\section*{Variance of the discrete charge on a plasma particle}

A particle in a plasma gains and loses charge in whole elementary charges, at random times. Its charge number therefore fluctuates about a mean even when the plasma itself is steady. For a particle that collects electrons and singly charged positive ions at orbital-motion-limited (OML) rates, the variance of the charge number is
\begin{equation}
\operatorname{var}(Z)=N\,\frac{1+\tau z}{1+\tau+\tau z},\qquad
N=\frac{4\pi\varepsilon_0 a T_e}{e^2},\qquad \tau=\frac{T_e}{T_i},
\label{result}
\end{equation}
to leading order in large $N$ at fixed $z$ and $\tau$. This page derives the formula twice: first from the stationary probability distribution, then from the noise of the arriving currents.

\subsection*{Conventions and model}

The particle is a sphere of radius $a$ with charge $-eZ$, where $e>0$ and $Z$ counts excess electrons. Temperatures $T_e$ and $T_i$ are in energy units. The charge is spread with spherical symmetry, and the potential between the surface and the distant plasma is taken as that of an isolated sphere,
\begin{equation}
\phi=-\frac{eZ}{4\pi\varepsilon_0 a},\qquad
\frac{e|\phi|}{T_e}=\frac{Z}{N}\equiv x .
\label{potential}
\end{equation}
By Gauss's law the permittivity of the solid does not enter. The number $N$ is the charge number at which $e|\phi|$ equals $T_e$. The symbol $x$ is the running value of the reduced potential, and $z$ is its value where the two currents balance.

Electrons and ions come from Maxwellian, isotropic distributions at rest relative to the particle. They move without collisions near it, meet no barrier in the effective potential, and stick when they touch the surface. The surface emits no electrons.

\subsubsection*{The OML rates}

Take an ion of mass $m_i$ with speed $v$ far away and impact parameter $b$. If it just grazes the surface, conservation of energy and angular momentum gives
\begin{equation}
v_a^2=v^2+\frac{2e|\phi|}{m_i},\qquad vb=v_a a,
\end{equation}
where $v_a$ is the speed at the surface. The collection cross section is therefore
\begin{equation}
\pi b^2=\pi a^2\left(1+\frac{2e|\phi|}{m_i v^2}\right).
\end{equation}
For electrons the sign of the potential term is reversed, and the cross section vanishes when the kinetic energy is below $e|\phi|$.

The collection rate is the density times the average of cross section times speed. Let $u$ be the kinetic energy divided by the temperature of the species. In a Maxwellian, the weight of speed times distribution is proportional to $v^3e^{-u}\,dv$, hence to $u e^{-u}\,du$. With the mean speeds $\bar v_s=\sqrt{8T_s/(\pi m_s)}$, the ion and electron averages are
\begin{equation}
\int_0^\infty (u+\tau x)e^{-u}\,du=1+\tau x,\qquad
\int_x^\infty (u-x)e^{-u}\,du=e^{-x}.
\end{equation}
The rates at which electrons and ions arrive are thus
\begin{equation}
J_e(Z)=\pi a^2 n_e\bar v_e\,e^{-Z/N},\qquad
J_i(Z)=\pi a^2 n_i\bar v_i\left(1+\tau\frac{Z}{N}\right).
\label{rates}
\end{equation}
An electron raises $Z$ by one and an ion lowers it by one.

\subsubsection*{The balance point}

Setting $J_e=J_i$ at $Z=Nz$ gives
\begin{equation}
c\,e^{-z}=1+\tau z,\qquad
c=\frac{n_e\bar v_e}{n_i\bar v_i}=\frac{n_e}{n_i}\sqrt{\tau\,\frac{m_i}{m_e}} .
\label{balance}
\end{equation}
The left side falls with $z$ and the right side rises. For $c>1$ there is therefore one positive root. The radius has dropped out, so $z$ depends on the plasma alone. The common rate at this point is called $R=J_e(Nz)=J_i(Nz)$.

\subsection*{A silica particle in an oxygen discharge}

Consider a silica sphere with a diameter of 200 nm, so that $a$ is 100 nm. The positive ions are $\mathrm{O_2^+}$ with a mass of 32 amu. The model discharge has an assumed electron temperature of 3 eV, an assumed ion temperature of 0.03 eV, and an assumed density ratio $n_i/n_e$ of 2. The results below belong to this model.

Negative ions make up the difference between $n_i$ and $n_e$. They are taken as singly charged and at temperature $T_i$. They are repelled like electrons, with $\tau z$ in place of $z$ in the exponent. Their mean speed is below $\bar v_e$, because they are heavier and colder. At balance, their collection rate divided by that of the electrons is therefore less than
\begin{equation}
\left(\frac{n_i}{n_e}-1\right)e^{-(\tau-1)z},
\end{equation}
which here is 7.6 × 10⁻⁸¹. Their current is left out on this ground.

The steps to the variance are as follows.
\begin{itemize}
\item The charge scale is $N=$ 208, so one electron changes the surface potential by 14.4 mV.
\item The temperature ratio is $\tau=$ 100, and the rate ratio is $c=$ 1210.
\item Equation~\eqref{balance} gives $z=$ 1.86, hence a mean charge number $\bar Z\simeq Nz$ of 388.
\item Equation~\eqref{result} gives a variance of 136 and an rms fluctuation $\sigma$ of 11.7 elementary charges.
\end{itemize}
The relative fluctuation $\sigma/\bar Z$ is 3.00 \%, and the rms fluctuation of the surface potential is 168 mV.

\subsection*{First derivation: the stationary distribution}

This route treats $Z$ as a random walk on the integers and finds the probability of each charge state. No equation of motion for the fluctuation is needed.

\subsubsection*{Zero probability current}

Let $P(Z,t)$ be the probability of charge number $Z$. Each arrival changes $Z$ by one, so the net probability current from $Z$ to $Z+1$ is
\begin{equation}
K(Z)=J_e(Z)P(Z)-J_i(Z+1)P(Z+1),
\end{equation}
and probability is conserved:
\begin{equation}
\frac{\partial P(Z)}{\partial t}=K(Z-1)-K(Z).
\end{equation}
The walk is restricted to $Z\ge 0$ by forbidding the step from $0$ to $-1$, so $K(-1)=0$. In the stationary state $K(Z)=K(Z-1)$ for every $Z$. Hence all the currents vanish, and
\begin{equation}
\frac{P(Z+1)}{P(Z)}=\frac{J_e(Z)}{J_i(Z+1)} .
\label{ratio}
\end{equation}
Multiplying these ratios from $0$ to $Z-1$ gives the full stationary distribution,
\begin{equation}
\frac{P(Z)}{P(0)}=\left(\frac{cN}{\tau}\right)^{Z}
e^{-Z(Z-1)/(2N)}\,
\frac{\Gamma(1+N/\tau)}{\Gamma(Z+1+N/\tau)} .
\label{fullP}
\end{equation}
The exponential comes from the sum $0+1+\dots+(Z-1)$. The gamma functions come from the product of the ion factors $1+\tau k/N$ with $k=1,\dots,Z$.

For the silica particle, the natural logarithm of $P(0)$ divided by the probability at the integer part of $Nz$ is −737. The boundary at $Z=0$ thus lies far out in the tail of the restricted walk.

\subsubsection*{Shape of the peak}

Write $Z=Nx$ and take the logarithm of \eqref{ratio}:
\begin{equation}
\ln P(Z+1)-\ln P(Z)=g(x)+O(1/N),\qquad
g(x)=\ln c-x-\ln(1+\tau x).
\end{equation}
The error term comes from evaluating the ion rate at $Z+1$ instead of $Z$. By the balance condition $g(z)=0$. The slope there is
\begin{equation}
g'(z)=-1-\frac{\tau}{1+\tau z}=-\frac{1+\tau+\tau z}{1+\tau z}\equiv-\kappa .
\label{kappa}
\end{equation}
The first term is the change of the logarithm of the electron rate, and the second is minus that of the ion rate. Both make the peak narrower.

Now move $k$ steps away from the balance point, with $k=\sqrt N\,\xi$ and $\xi$ fixed. Summing the logarithmic steps gives
\begin{equation}
\ln\frac{P(Nz+k)}{P(Nz)}
=-\frac{\kappa}{N}\sum_{j=0}^{k-1}j+O(N^{-1/2})
=-\frac{\kappa\,\xi^2}{2}+O(N^{-1/2}).
\end{equation}
The order of the remainder follows by counting:
\begin{itemize}
\item About $\sqrt N$ steps, each with an error of order $1/N$, add up to order $N^{-1/2}$.
\item The second-order term of $g$ is of order $(j/N)^2$, and its sum is of order $N^{3/2}/N^2=N^{-1/2}$.
\item Replacing $k(k-1)/2$ by $k^2/2$ changes the result by $\kappa k/(2N)$, again of order $N^{-1/2}$.
\end{itemize}
If $Nz$ is not an integer, starting from the nearest integer shifts the exponent by the same order. Steps towards smaller $Z$ give the same quadratic form.

\subsubsection*{Tails and variance}

A variance also needs control of the tails. The ratio \eqref{ratio} falls steadily as $Z$ increases. At $\xi=1$ its logarithm is $-\kappa/\sqrt N$ to leading order, and at larger $\xi$ it is more negative. For large $N$ the probability beyond $\xi=1$ is therefore bounded by an exponential in $\xi$ whose decay constant does not depend on $N$. The same argument holds below $\xi=-1$. These bounds allow the limit $N\to\infty$ to be taken inside the sums for the first and second moments.

The limiting distribution of $\xi$ is Gaussian with mean zero and variance $1/\kappa$. Since $Z=Nz+\sqrt N\,\xi$,
\begin{equation}
\operatorname{var}(Z)=\frac{N}{\kappa}=N\,\frac{1+\tau z}{1+\tau+\tau z},
\end{equation}
which is \eqref{result}. The mean satisfies $\bar Z/N\to z$.

The distribution \eqref{fullP} also allows a check at finite $N$. Summing it over the states within 100 of the integer part of $Nz$ gives a mean of 388.4 and a variance of 135.9 for the silica particle. The leading-order values are 388.2 and 135.8. The two variances differ by less than 0.5 \%.

The probability of charge number $Z$, relative to that at the integer part $Z_0$ of $Nz$, is plotted for the silica particle with a diameter of 200 nm, $T_e=$ 3 eV, $T_i=$ 0.03 eV and $n_i/n_e=$ 2. The full distribution \eqref{fullP} and the Gaussian with the leading-order mean and variance nearly coincide. Both are clearly narrower than a Poisson distribution with mean $Nz$.

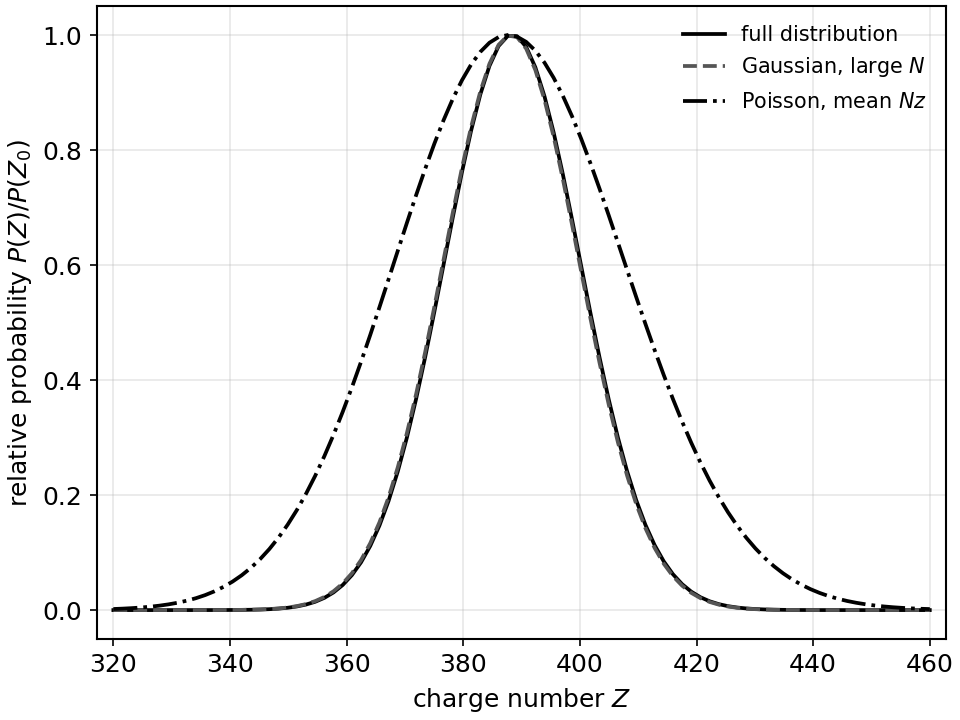

\subsection*{Second derivation: shot noise and its spectrum}

This route follows $Z$ in time. The random arrivals drive the charge away from balance, and the dependence of the currents on the potential drives it back.

\subsubsection*{The restoring rate}

Let $\delta(t)=Z(t)-Nz$. The charge obeys
\begin{equation}
\frac{d\delta}{dt}=J_e(Z)-J_i(Z)+\eta(t),
\end{equation}
where $\eta$ is the actual sequence of arrivals, counted $+1$ for electrons and $-1$ for ions, minus its expected rate. Expanding the rates to first order in $\delta$ gives
\begin{equation}
\frac{d\delta}{dt}=-\beta\,\delta+\eta(t),\qquad
\beta=\left.\frac{d(J_i-J_e)}{dZ}\right|_{Nz}.
\label{langevin}
\end{equation}
From \eqref{rates}, the derivatives at balance are
\begin{equation}
\frac{dJ_e}{dZ}=-\frac{R}{N},\qquad
\frac{dJ_i}{dZ}=\frac{R}{N}\,\frac{\tau}{1+\tau z},
\end{equation}
so that
\begin{equation}
\beta=\frac{R}{N}\,\frac{1+\tau+\tau z}{1+\tau z}.
\label{beta}
\end{equation}
An excess of electrons lowers the electron current and raises the ion current. Both changes contribute to $\beta$ with a positive sign.

\subsubsection*{The strength of the noise}

In a short interval $dt$ an electron arrives with probability $J_e\,dt$ and an ion with probability $J_i\,dt$. Given the charge at the start of the interval, the two kinds of arrival are independent. The variance of a count with small probability $p$ is $p$ to first order, and the sign of the charge disappears on squaring. The variance of $\eta\,dt$ is therefore $(J_e+J_i)\,dt$. To leading order both rates are equal to $R$.

Given the past, each increment of the noise has zero mean, so increments in separate intervals are uncorrelated. Together these statements read
\begin{equation}
\langle\eta(t)\eta(t')\rangle=2R\,\delta_{\mathrm D}(t-t'),
\label{white}
\end{equation}
where $\delta_{\mathrm D}$ is the Dirac delta function. The mean currents cancel at balance, but their noise powers add.

\subsubsection*{Integrating the spectrum}

The two-sided spectrum of a stationary signal is defined here as the Fourier transform of its covariance,
\begin{equation}
S(\omega)=\int_{-\infty}^{\infty}C(t)e^{-i\omega t}\,dt,\qquad
C(0)=\int_{-\infty}^{\infty}S(\omega)\,\frac{d\omega}{2\pi}.
\end{equation}
By \eqref{white} the noise has the constant spectrum $2R$. For a component proportional to $e^{i\omega t}$, equation \eqref{langevin} gives the response $1/(\beta+i\omega)$. The spectrum of the charge number is the noise spectrum times the squared modulus of this response:
\begin{equation}
S_Z(\omega)=\frac{2R}{\beta^2+\omega^2}.
\end{equation}
Its integral over frequency is the variance,
\begin{equation}
\operatorname{var}(Z)=\int_{-\infty}^{\infty}\frac{2R}{\beta^2+\omega^2}\,\frac{d\omega}{2\pi}
=\frac{R}{\beta}.
\end{equation}
Inserting \eqref{beta} cancels $R$ and gives \eqref{result} again. A denser plasma with the same $n_i/n_e$, temperatures and ion mass makes the charge fluctuate faster, with the same variance.

\subsubsection*{Consistency and memory time}

The result gives $\delta$ a typical size of order $\sqrt N$. The second-order term in the drift is $R\delta^2/(2N^2)$, since the ion rate is linear in $Z$. Compared with $\beta\delta$, it is smaller by a factor of order $\delta/N$, that is $N^{-1/2}$. The relative change of the rates that set the noise strength has the same order. Both simplifications are thus consistent with the leading-order result.

The solution of \eqref{langevin} is a sum of past noise weighted by $e^{-\beta u}$, where $u$ is the elapsed time. Its covariance at separation $t$ is
\begin{equation}
C(t)=2R\int_0^\infty e^{-\beta u}e^{-\beta(u+|t|)}\,du
=\frac{R}{\beta}\,e^{-\beta|t|}.
\end{equation}
The charge therefore forgets a fluctuation in a time $1/\beta$. With an assumed electron density of 10¹⁶ $\mathrm{m^{-3}}$, the silica particle collects electrons at a rate $R$ of 5.65 × 10⁷ $\mathrm{s^{-1}}$, and $\beta$ is 4.16 × 10⁵ $\mathrm{s^{-1}}$.

\subsection*{Reading the result}

Since $N=\bar Z/z$ to leading order, the rms fluctuation is
\begin{equation}
\sigma=\sqrt{\bar Z}\;
\left[\frac{1+\tau z}{z(1+\tau+\tau z)}\right]^{1/2}.
\end{equation}
At fixed plasma conditions the bracket does not depend on the radius, so $\sigma$ grows as $\sqrt{\bar Z}$. A sphere of four times the diameter carries four times the mean charge, has twice the rms fluctuation, and has half the relative fluctuation.

The bracket is below one when $z+\tau z^2>1$. The charge number then varies less than a Poisson count with the same mean. For the silica particle, $\operatorname{var}(Z)/\bar Z$ is 0.350. For cold ions, $\tau\to\infty$ at fixed $z$, the result becomes
\begin{equation}
\operatorname{var}(Z)\to N\,\frac{z}{1+z}=\frac{\bar Z}{1+z}.
\end{equation}

\subsection*{What each route assumes}

\textbf{Both routes} use the OML rates \eqref{rates} with their premises, the potential \eqref{potential}, steady plasma densities and temperatures, and arrival probabilities that depend on the present charge alone. Both give the leading order for large $N$.

\textbf{The stationary distribution} assumes that every event changes $Z$ by one, so that neighbouring states exchange probability directly. It also assumes that the walk has reached its stationary state and that positive charge states can be excluded. It does not linearise the rates before finding $P(Z)$; large $N$ enters when the peak is reduced to a Gaussian. The route yields the whole distribution, but not the time scale of the fluctuations.

\textbf{The shot-noise route} assumes from the start that deviations are small enough for a linear restoring term and a constant noise strength. It needs conditionally independent electron and ion arrivals, each carrying one elementary charge, to obtain the factor $2R$. It also assumes that the fluctuation has become stationary. The route yields the variance, the spectrum and the memory time, but not the shape of the distribution.